A minimization step of length $\lambda$ mixes one filled and one empty state, coupled by an energy $s$. Repeated purification, $f(x)=3x^2-2x^3$, then drives the occupations $x$ of the resulting eigenstates back to integers. Follow the eigenstate that starts with the larger occupation; the electrons are spinless.

**1. It starts with more than one electron. Where does the surplus come from?**

From its grey partner, which starts equally far below zero. In the original pair, the stepped density matrix has diagonal elements 1 and 0 and off-diagonal elements $-\lambda s$. Its trace is 1 and its determinant $-\lambda^2s^2$, so both occupations obey $x(x-1)=\lambda^2s^2$. These are intermediate values, not physical populations.

**2. Which purification decides whether the state ends filled or empty?**

The first. In (c), compare each path's long horizontal run with the dotted line. Between 0 and 1, $f$ rises steadily and leaves ½ fixed, so no later purification can carry the state across. The dashed sums in (a) and (b) don't register the difference: a correct electron number can accompany exchanged states.

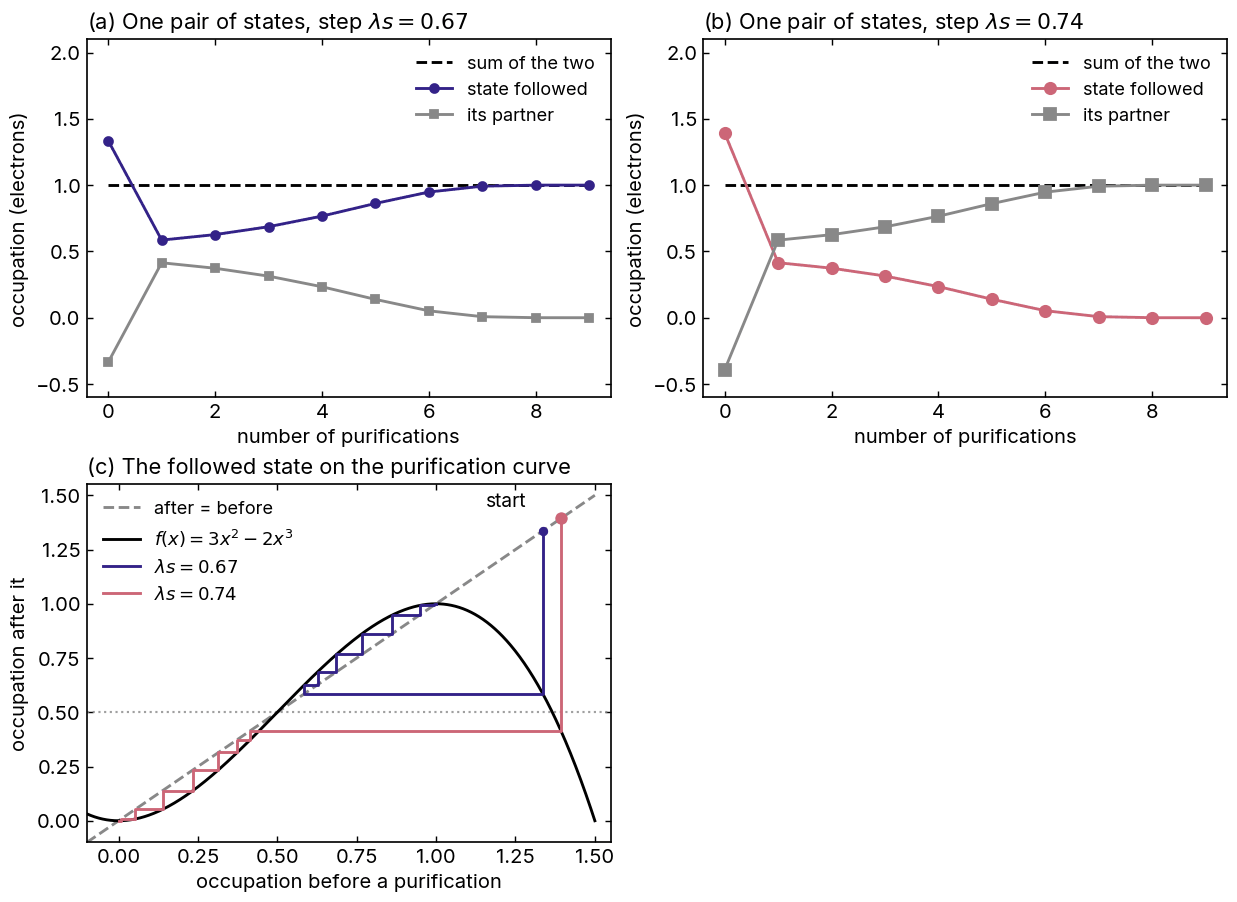

**3. Below what step length is the state certain to end filled?**

Find where the falling branch of the black curve meets the dotted line, and read $x$ there. Any start between 1 and this $x$ lands above ½. Your value of $x(x-1)$ should be close to ½, which gives the limit $\lambda s=1/\sqrt2\approx0.71$, between the two steps drawn.

**4. Suppose the first purification left the state only 0.01 above ½. How much longer would the filling take than in (a)?**

In (a) it lands about 0.09 above ½. Near ½ the slope of $f$ is $6x(1-x)=3/2$, so each purification multiplies the distance by about 1.5. Growing from 0.01 to 0.09 costs

$$\frac{\ln 9}{\ln 1.5}\approx5.4,$$

or roughly five extra purifications. Slow convergence can therefore warn that a step lies near the limit, but not on which side: the two staircases in (c) have almost mirror-image treads.